## Extrinsic transconductance and output conductance with series resistance

A transistor with resistive contacts has two sets of voltages. Those at the external terminals are applied by the circuit. Those at the ends of the channel control the current. The conductances seen at the terminals follow from the conductances of the channel once the two sets are related.

### Premises and conventions

The transistor is n-type. The current $I$ enters at the drain terminal and leaves at the source terminal. It is positive in normal operation. The following premises are used.

1. **Quasi-static operation.** The current at any instant is the direct current that belongs to the voltages at that instant. Charging currents are left out.
2. **No gate current.** The same current $I$ flows through the drain contact, the channel and the source contact.
3. **Ohmic contacts.** The source contact has a constant resistance $R_s\ge 0$ and the drain contact a constant resistance $R_d\ge 0$.
4. **No body effect.** The channel current is a continuously differentiable function of two voltages,
$$I=f(v_{gs},v_{ds}),$$
where $v_{gs}$ and $v_{ds}$ are the gate and drain voltages measured from the inner source node, and $v_{ds}$ ends at the inner drain node.

Capital subscripts denote terminal voltages: $V_{GS}$ and $V_{DS}$ are measured from the external source terminal. The intrinsic conductances are
$$g_m=\frac{\partial f}{\partial v_{gs}},\qquad g_{ds}=\frac{\partial f}{\partial v_{ds}},$$
both taken at the inner voltages of the operating point, with $g_m\ge 0$ and $g_{ds}\ge 0$. The extrinsic conductances are
$$g_{m,\mathrm{ext}}=\left(\frac{\partial I}{\partial V_{GS}}\right)_{V_{DS}},\qquad g_{ds,\mathrm{ext}}=\left(\frac{\partial I}{\partial V_{DS}}\right)_{V_{GS}}.$$

### From terminal voltages to inner voltages

The current $I$ leaves the inner source node through $R_s$, so this node lies at the potential $IR_s$ above the external source terminal. The gate carries no current, so its potential is $V_{GS}$. Hence
$$v_{gs}=V_{GS}-IR_s.$$

The inner drain node lies at $V_{DS}-IR_d$. Subtracting the potential of the inner source node gives
$$v_{ds}=V_{DS}-I(R_s+R_d).$$

The source resistance enters both voltages, because the inner source node is the reference of both. The drain resistance enters $v_{ds}$ alone.

Insertion into the channel law gives an implicit equation for the current:
$$F(I,V_{GS},V_{DS})\equiv I-f\big(V_{GS}-IR_s,\;V_{DS}-I(R_s+R_d)\big)=0.$$

### The current is a differentiable function of the terminal voltages

By the chain rule, the derivative of $F$ with respect to $I$ at fixed terminal voltages is
$$\frac{\partial F}{\partial I}=1+g_mR_s+g_{ds}(R_s+R_d)\equiv D.$$

Each term after the 1 is non-negative, so $D\ge 1$. Two consequences follow. First, if the signs of $g_m$ and $g_{ds}$ hold over the whole interval of currents considered, $F$ increases strictly with $I$, and the equation has at most one solution there. Second, $D\ne 0$ at a solution, so the implicit function theorem applies: near the operating point, $I$ is a continuously differentiable function of $V_{GS}$ and $V_{DS}$. The extrinsic conductances therefore exist.

### The extrinsic conductances

The differential of the channel law is
$$dI=g_m\,dv_{gs}+g_{ds}\,dv_{ds}.$$

With constant resistances, the differentials of the inner voltages are
$$dv_{gs}=dV_{GS}-R_s\,dI,\qquad dv_{ds}=dV_{DS}-(R_s+R_d)\,dI.$$

Substitution gives
$$dI=g_m\,dV_{GS}+g_{ds}\,dV_{DS}-\big[g_mR_s+g_{ds}(R_s+R_d)\big]dI.$$

Collecting the terms in $dI$ on the left gives
$$D\,dI=g_m\,dV_{GS}+g_{ds}\,dV_{DS}.$$

Setting $dV_{DS}=0$ yields the transconductance, and setting $dV_{GS}=0$ yields the output conductance:
$$\boxed{g_{m,\mathrm{ext}}=\frac{g_m}{D},\qquad g_{ds,\mathrm{ext}}=\frac{g_{ds}}{D},\qquad D=1+g_mR_s+g_{ds}(R_s+R_d).}$$

### Check by nodal analysis

The same result follows from the node potentials without first eliminating them. Let $s$ and $d$ be the potentials of the inner source and inner drain nodes, measured from the external source terminal. Then $v_{gs}=V_{GS}-s$ and $v_{ds}=d-s$. The linearised channel law and the two contact laws read
$$\begin{pmatrix}1&g_m+g_{ds}&-g_{ds}\\-R_s&1&0\\R_d&0&1\end{pmatrix}\begin{pmatrix}dI\\ds\\dd\end{pmatrix}=\begin{pmatrix}g_m\,dV_{GS}\\0\\dV_{DS}\end{pmatrix},$$
where $dd$ is the differential of $d$. Expansion of the determinant along the first row gives
$$1+(g_m+g_{ds})R_s+g_{ds}R_d=D.$$

Cramer's rule replaces the first column by the right-hand side. The resulting determinant is $g_m\,dV_{GS}+g_{ds}\,dV_{DS}$. Division by $D$ reproduces both boxed conductances.

### How the gate step is divided

A gate step at fixed $V_{DS}$ changes both inner voltages. From their differentials,
$$\frac{\partial v_{gs}}{\partial V_{GS}}=1-g_{m,\mathrm{ext}}R_s=\frac{1+g_{ds}(R_s+R_d)}{D},$$
$$\frac{\partial v_{ds}}{\partial V_{GS}}=-g_{m,\mathrm{ext}}(R_s+R_d).$$

The first derivative is at most 1: part of the gate step is taken up by the rise of the inner source node. The second is zero or negative: the larger current lowers the voltage across the channel. Both changes reduce the current response or leave it unchanged. The term $g_mR_s$ in $D$ describes the first feedback path, and $g_{ds}(R_s+R_d)$ describes the second.

### Consequences

**Voltage gain.** Both conductances are divided by the same $D$. For $g_{ds}>0$,
$$\frac{g_{m,\mathrm{ext}}}{g_{ds,\mathrm{ext}}}=\frac{g_m}{g_{ds}}.$$
At a given inner operating point, the series resistances leave this ratio unchanged.

**Recovery of the intrinsic values.** The boxed result gives
$$1-g_{m,\mathrm{ext}}R_s-g_{ds,\mathrm{ext}}(R_s+R_d)=1-\frac{D-1}{D}=\frac1D.$$
Since $g_m=D\,g_{m,\mathrm{ext}}$ and $g_{ds}=D\,g_{ds,\mathrm{ext}}$,
$$g_m=\frac{g_{m,\mathrm{ext}}}{1-g_{m,\mathrm{ext}}R_s-g_{ds,\mathrm{ext}}(R_s+R_d)},$$
$$g_{ds}=\frac{g_{ds,\mathrm{ext}}}{1-g_{m,\mathrm{ext}}R_s-g_{ds,\mathrm{ext}}(R_s+R_d)}.$$
Known resistances and both terminal conductances thus determine both intrinsic conductances at that operating point.

**Upper bound.** Because $1/D>0$, the terminal conductances obey
$$g_{m,\mathrm{ext}}R_s+g_{ds,\mathrm{ext}}(R_s+R_d)<1.$$
A pair of values that violates this inequality contradicts at least one premise or one of the assigned resistances. For $R_s>0$ the inequality implies $g_{m,\mathrm{ext}}<1/R_s$. If $g_{ds}=\eta g_m$ with a fixed $\eta\ge 0$, the limit of large intrinsic transconductance is
$$\lim_{g_m\to\infty}g_{m,\mathrm{ext}}=\frac{1}{R_s+\eta(R_s+R_d)}.$$

**Unequal effect of the two contacts.** At fixed intrinsic conductances, differentiation gives
$$\frac{\partial g_{m,\mathrm{ext}}}{\partial R_s}=-\frac{g_m(g_m+g_{ds})}{D^2},\qquad \frac{\partial g_{m,\mathrm{ext}}}{\partial R_d}=-\frac{g_mg_{ds}}{D^2}.$$
For $g_m>0$ and $g_{ds}>0$ their ratio is $1+g_m/g_{ds}$. An added ohm at the source therefore lowers the extrinsic transconductance more than an added ohm at the drain. Holding the intrinsic conductances fixed means that the terminal voltages are readjusted to keep the inner operating point.

### The role of two premises

**Body effect.** Suppose that the current also depends on a body voltage $v_{bs}=V_{BS}-IR_s$, with $g_{mb}=\partial I/\partial v_{bs}$. At fixed $V_{BS}$, the differential of the current gains the term $-g_{mb}R_s\,dI$. Collecting terms as before replaces $D$ by
$$D_b=1+(g_m+g_{mb})R_s+g_{ds}(R_s+R_d).$$
The fourth premise sets $g_{mb}=0$ and returns $D$.

**Ohmic contacts.** Suppose that the voltage drops at the contacts are differentiable, non-decreasing functions $\phi_s(I)$ and $\phi_d(I)$. Then $dv_{gs}=dV_{GS}-\phi_s'\,dI$ and $dv_{ds}=dV_{DS}-(\phi_s'+\phi_d')\,dI$. The derivation proceeds unchanged with the differential resistances $\phi_s'(I)$ and $\phi_d'(I)$ in place of $R_s$ and $R_d$. For an ohmic contact the two kinds of resistance coincide.

### Numerical illustration: a MoS$_2$ transistor with metallic side contacts

**Contact resistances.** Consider a model transistor with a bilayer channel of 2H-MoS$_2$ and a width $W=$ 1000 nm. The 2H cell holds two layers along its $c$ axis, so the film thickness is taken as $t=c=$ 12.294 Å (compiled value, arXiv:1605.07067). Each metal contact touches the edge face of the film, whose area is $Wt$. For a uniform current density $I/(Wt)$ and a specific contact resistivity $\rho_c$, the voltage drop is $\rho_cI/(Wt)$, and therefore
$$R=\frac{\rho_c}{Wt}.$$
The resistivities are assumed to be 3 × 10⁻⁹ Ω cm² at the source and 4 × 10⁻⁹ Ω cm² at the drain. Further access resistance is set to zero in the model. The result is $R_s=$ 244 Ω and $R_d=$ 325 Ω.

**Channel law.** The channel is described by the assumed saturation law
$$I=G\,\frac{u^2}{u+u_c},\qquad u=v_{gs}-V_T+\eta v_{ds},$$
stipulated for $u>0$ and $v_{ds}\ge u$. The coefficient $\eta$ describes the lowering of the threshold by the drain voltage. The assumed parameters are $G=$ 1 mS, $u_c=$ 0.3 V, $V_T=$ 0.3 V and $\eta=$ 0.08. The terminal voltages are $V_{GS}=$ 0.8 V and $V_{DS}=$ 0.8 V.

**Operating point.** Insertion of the inner voltages gives
$$u=U-\rho I,\qquad U=V_{GS}-V_T+\eta V_{DS},\qquad \rho=R_s+\eta(R_s+R_d).$$
Replacing $I$ by the channel law and multiplying by $u+u_c$ leads to
$$(1+G\rho)u^2+(u_c-U)u-Uu_c=0.$$
For $U>0$ the product of the two roots is negative, so one root is positive:
$$u=\frac{U-u_c+\sqrt{(U-u_c)^2+4(1+G\rho)Uu_c}}{2(1+G\rho)}.$$

The numbers are $U=$ 0.564 V, $u=$ 0.479 V and $I=$ 0.294 mA. The inner drain voltage is $v_{ds}=$ 0.632 V. It exceeds $u$, as the channel law requires.

**Conductances.** Differentiation of the channel law gives
$$g_m=G\,\frac{u(u+2u_c)}{(u+u_c)^2},\qquad g_{ds}=\eta g_m.$$
The two terms in $D$ are $g_mR_s=$ 0.208 and $g_{ds}(R_s+R_d)=$ 0.0388, so that $D=$ 1.25. The boxed result then gives the following values.

| Quantity | Intrinsic (mS) | Extrinsic (mS) |
|---|---|---|
| Transconductance | 0.852 | 0.683 |
| Output conductance | 0.0681 | 0.0547 |

The ratio of transconductance to output conductance is 12.5 in both columns. Of a small gate step, the fraction 0.833 reaches the inner gate-source voltage.

**Check.** The implicit current equation can be solved directly at gate voltages 1 mV above and below the operating point. The difference of the two currents divided by the difference of the gate voltages is 0.683 mS, which confirms the extrinsic transconductance.

**Two separate reductions.** With both resistances set to zero at the same terminal voltages, $u$ equals $U$, and the transconductance of the model is 0.879 mS. The contacts first shift the inner operating point, which lowers the intrinsic value to 0.852 mS. Division by $D$ then lowers it to the terminal value of 0.683 mS. These values are those of the model with its assumed contact and channel parameters.

The transconductance without contact resistance is compared with the intrinsic and extrinsic values of the transistor with contacts, as functions of $V_{GS}$ at $V_{DS}=$ 0.8 V and with the contact and channel parameters above. The shift of the inner operating point separates the upper two curves, and the division by $D$ separates the lower two. The second reduction is the larger one over the whole range shown, and it grows with the gate voltage.

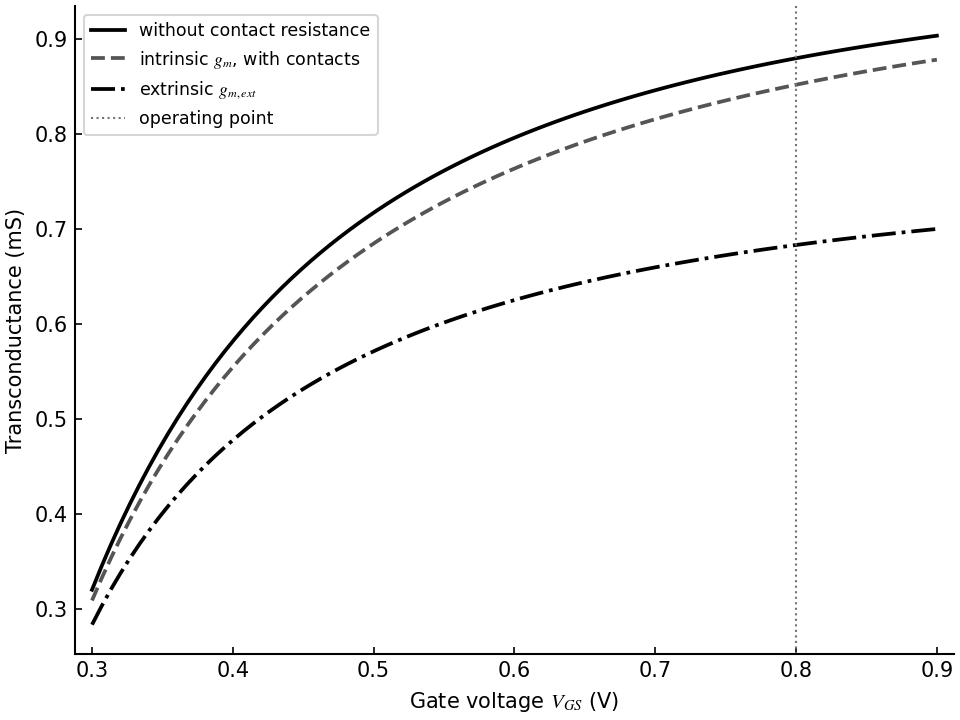

